# A donor on an impenetrable plane: limits and scaling

## 1. Setup

Silicon fills $z>0$ and an oxide fills $z<0$, with relative permittivities $\epsilon_1$ and $\epsilon_2$. A singly charged donor sits at the origin. The model uses one parabolic valley with its axis along $z$, masses $m_\parallel$ in the plane and $m_z$ normal to it, and $\psi=0$ at $z=0$. Energies are measured from the band edge far from the plane.

Matching the potential and the normal displacement at the plane gives two terms:

- The donor acts through $\bar\epsilon=(\epsilon_1+\epsilon_2)/2$.
- The electron's own image adds $e^2(\epsilon_1-\epsilon_2)/[16\pi\epsilon_0\epsilon_1(\epsilon_1+\epsilon_2)z]$.

**Predict:** how many pure numbers control the binding?

Take as units
$$a=\frac{4\pi\epsilon_0\bar\epsilon\hbar^2}{m_\parallel e^2},\qquad \mathcal R=\frac{\hbar^2}{2m_\parallel a^2}.$$
Then
$$\frac{H}{\mathcal R}=-\nabla_\parallel^2-\gamma\,\partial_z^2-\frac2r+\frac{\sigma}{z},\qquad \gamma=\frac{m_\parallel}{m_z},\quad \sigma=\frac{\epsilon_1-\epsilon_2}{4\epsilon_1}.$$
Two numbers suffice: for $\sigma\ge0$ the binding energy is $E_b=\mathcal R f(\gamma,\sigma)$.

## 2. The reference point

Let $\gamma=1$, $\sigma=0$. The plane keeps hydrogenic states odd in $z$, those with $l+m$ odd. The function $ze^{-r/2}$ solves the problem with energy $-1/4$ and has no node in $z>0$, so it is the ground state: $2p_z$, with $f=1/4$. Relative to the Rydberg $\mathcal R_1$ built with $\epsilon_1$, the binding is $\frac14[2\epsilon_1/(\epsilon_1+\epsilon_2)]^2$.

**Predict:** does a heavier $m_z$ raise the binding?

In this state $\langle-\partial_z^2\rangle=3/20$, so
$$f\simeq\tfrac14-\tfrac{3}{20}(\gamma-1).$$
At fixed $m_\parallel$, a heavier $m_z$ lowers $\gamma$ and raises the binding.

## 3. Extreme mass ratios, with $\sigma=0$

**Small $\gamma$.** The electron settles near the plane, in the two-dimensional state $e^{-2\rho}$ of energy $-4$. Its density at the origin is $8/\pi$, so lifting it to height $z$ costs $32z$ to first order. The in-plane ground energy at fixed $z$ gives a lower bound on $H$, and a product trial function gives an upper bound. Both contain this linear term. The Airy equation with $\chi(0)=0$ then yields
$$f\simeq 4-\alpha_1(32^2\gamma)^{1/3},\qquad \mathrm{Ai}(-\alpha_1)=0,\quad \alpha_1=2.338.$$
The correction equals the limit at $\gamma=1/(16\alpha_1^3)=0.00489$.

**Large $\gamma$. Predict:** which motion is fast now?

The light $z$ motion is fast. On the axis, $\chi=ze^{-z/\gamma}$ has energy $-1/\gamma$. Averaging over $\chi^2$, a displacement $\rho\ll\gamma$ costs
$$W=\frac{4\rho^2}{\gamma^3}\left[\ln\frac{\gamma}{\rho}-\gamma_E-\frac12\right],$$
where $\gamma_E$ is Euler's constant. Balancing $W$ against $1/\rho^2$ gives $\rho\sim\gamma^{3/4}$ up to logarithms, so the bracket tends to $\frac14\ln\gamma$. The planar oscillator energy gives, to leading logarithm,
$$f\simeq\frac1\gamma\left[1-2\sqrt{\frac{\ln\gamma}{\gamma}}\right].$$
On the large-$\gamma$ branch, correction and limit are equal at $\gamma=8.61$.

## 4. The permittivity ratio $\eta=\epsilon_2/\epsilon_1$

Use the trial function $z\exp(-\sqrt{\rho^2/p^2+z^2/q^2})$ with $\beta=q/p<1$. Its energy is $A/p^2-B/p$, where
$$A=\frac25+\frac{3\gamma}{5\beta^2},\qquad B=\frac{3(\arccos\beta-\beta\sqrt{1-\beta^2})}{2(1-\beta^2)^{3/2}}-\frac{3\sigma}{4\beta}.$$
Minimising over $p$ gives $f\ge (B/2)^2/A$ for $B>0$.

For $\gamma=1$, $\beta\to1$ and $\eta\le1$ this becomes
$$E_b\ge\mathcal R_1\left[\frac{13+3\eta}{16(1+\eta)}\right]^2.$$

- **Small $\eta$:** the bound is $(13/16)^2(1-20\eta/13)\mathcal R_1$ to first order.
- **Near $\eta=1$:** it is $[\frac14-\frac5{32}(\eta-1)]\mathcal R_1$, which agrees with first-order perturbation theory. The self-image changes sign here.

**Predict:** what binds the electron when $\eta\gg1$?

Its own image does. In units built with $\epsilon_1$, the donor term is $-g/r$ with $g=\frac{4}{1+\eta}$, and the image term tends to $-1/(2z)$. The image state decays over $4\gamma$ and has energy $-1/(16\gamma)$. The donor adds a planar orbit of decay length $1/g$ and energy $-g^2$. Measured from the image-state edge, donor binding therefore tends to $16\mathcal R_1/\eta^2$. The two lengths cross at $\eta\simeq16\gamma$ for large $\eta$.

## 5. Numbers for the Si/SiO₂ model

The compiled silicon permittivity is 11.7 (Ioffe Institute, 300 K). Assumed model parameters are $\epsilon_2=4$, $m_\parallel=0.2\,m_e$ and $m_z=0.9\,m_e$.

| Quantity | Value |
|---|---|
| $\gamma$ | 0.222 |
| $\sigma$ | 0.165 |
| $a$ | 2.08 nm |
| $\mathcal R$ | 44.2 meV |
| $\mathcal R/4$: isotropic mass $m_\parallel$, no self-image | 11.0 meV |
| Lower bound on $E_b$, anisotropic, no self-image | 24.6 meV |
| Lower bound on $E_b$, anisotropic, with self-image | 17.8 meV |

**Predict:** may the small-$\gamma$ formula be used here?

No. This $\gamma$ lies above the lower crossover, and the formula returns a negative binding. The last row still exceeds $\mathcal R/4$: in this model, the gain from the heavy normal mass outweighs the loss from the self-image.

This comparison of mass gain and self-image loss is plotted against $m_z$, using the variational lower bounds on $E_b$ with $m_\parallel=0.2\,m_e$, $\epsilon_1=11.7$ and $\epsilon_2=4$ held fixed. Both bounds rise with $m_z$, and the self-image lowers the bound throughout. The bound with self-image crosses $\mathcal R/4$ at a normal mass well below the assumed $0.9\,m_e$.

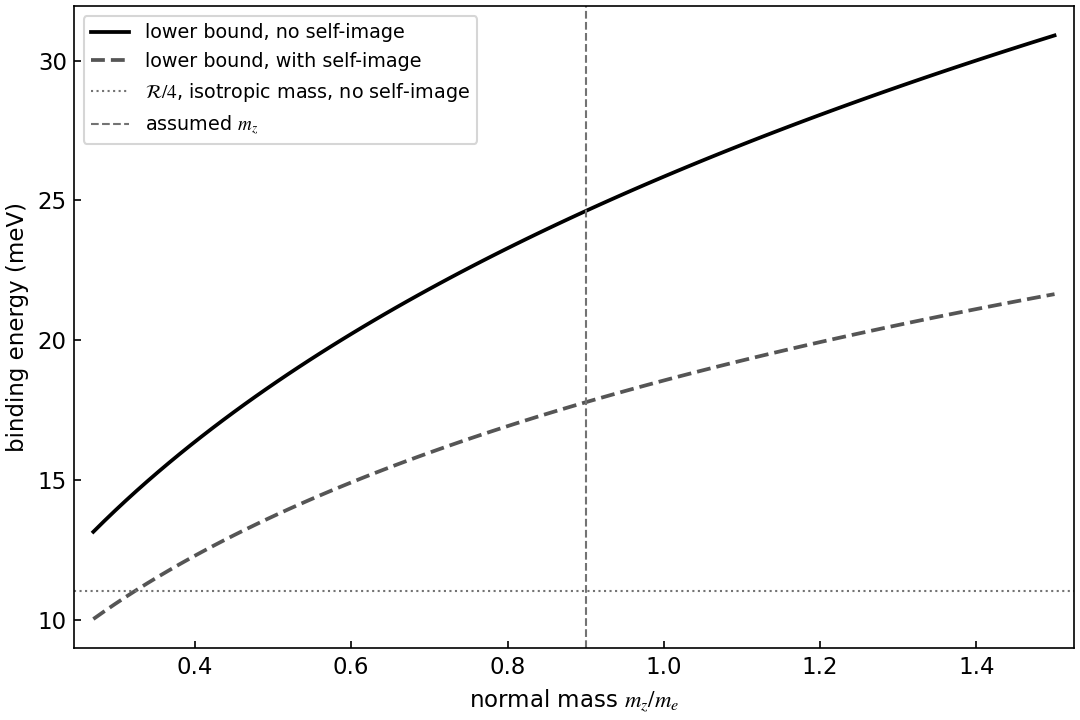

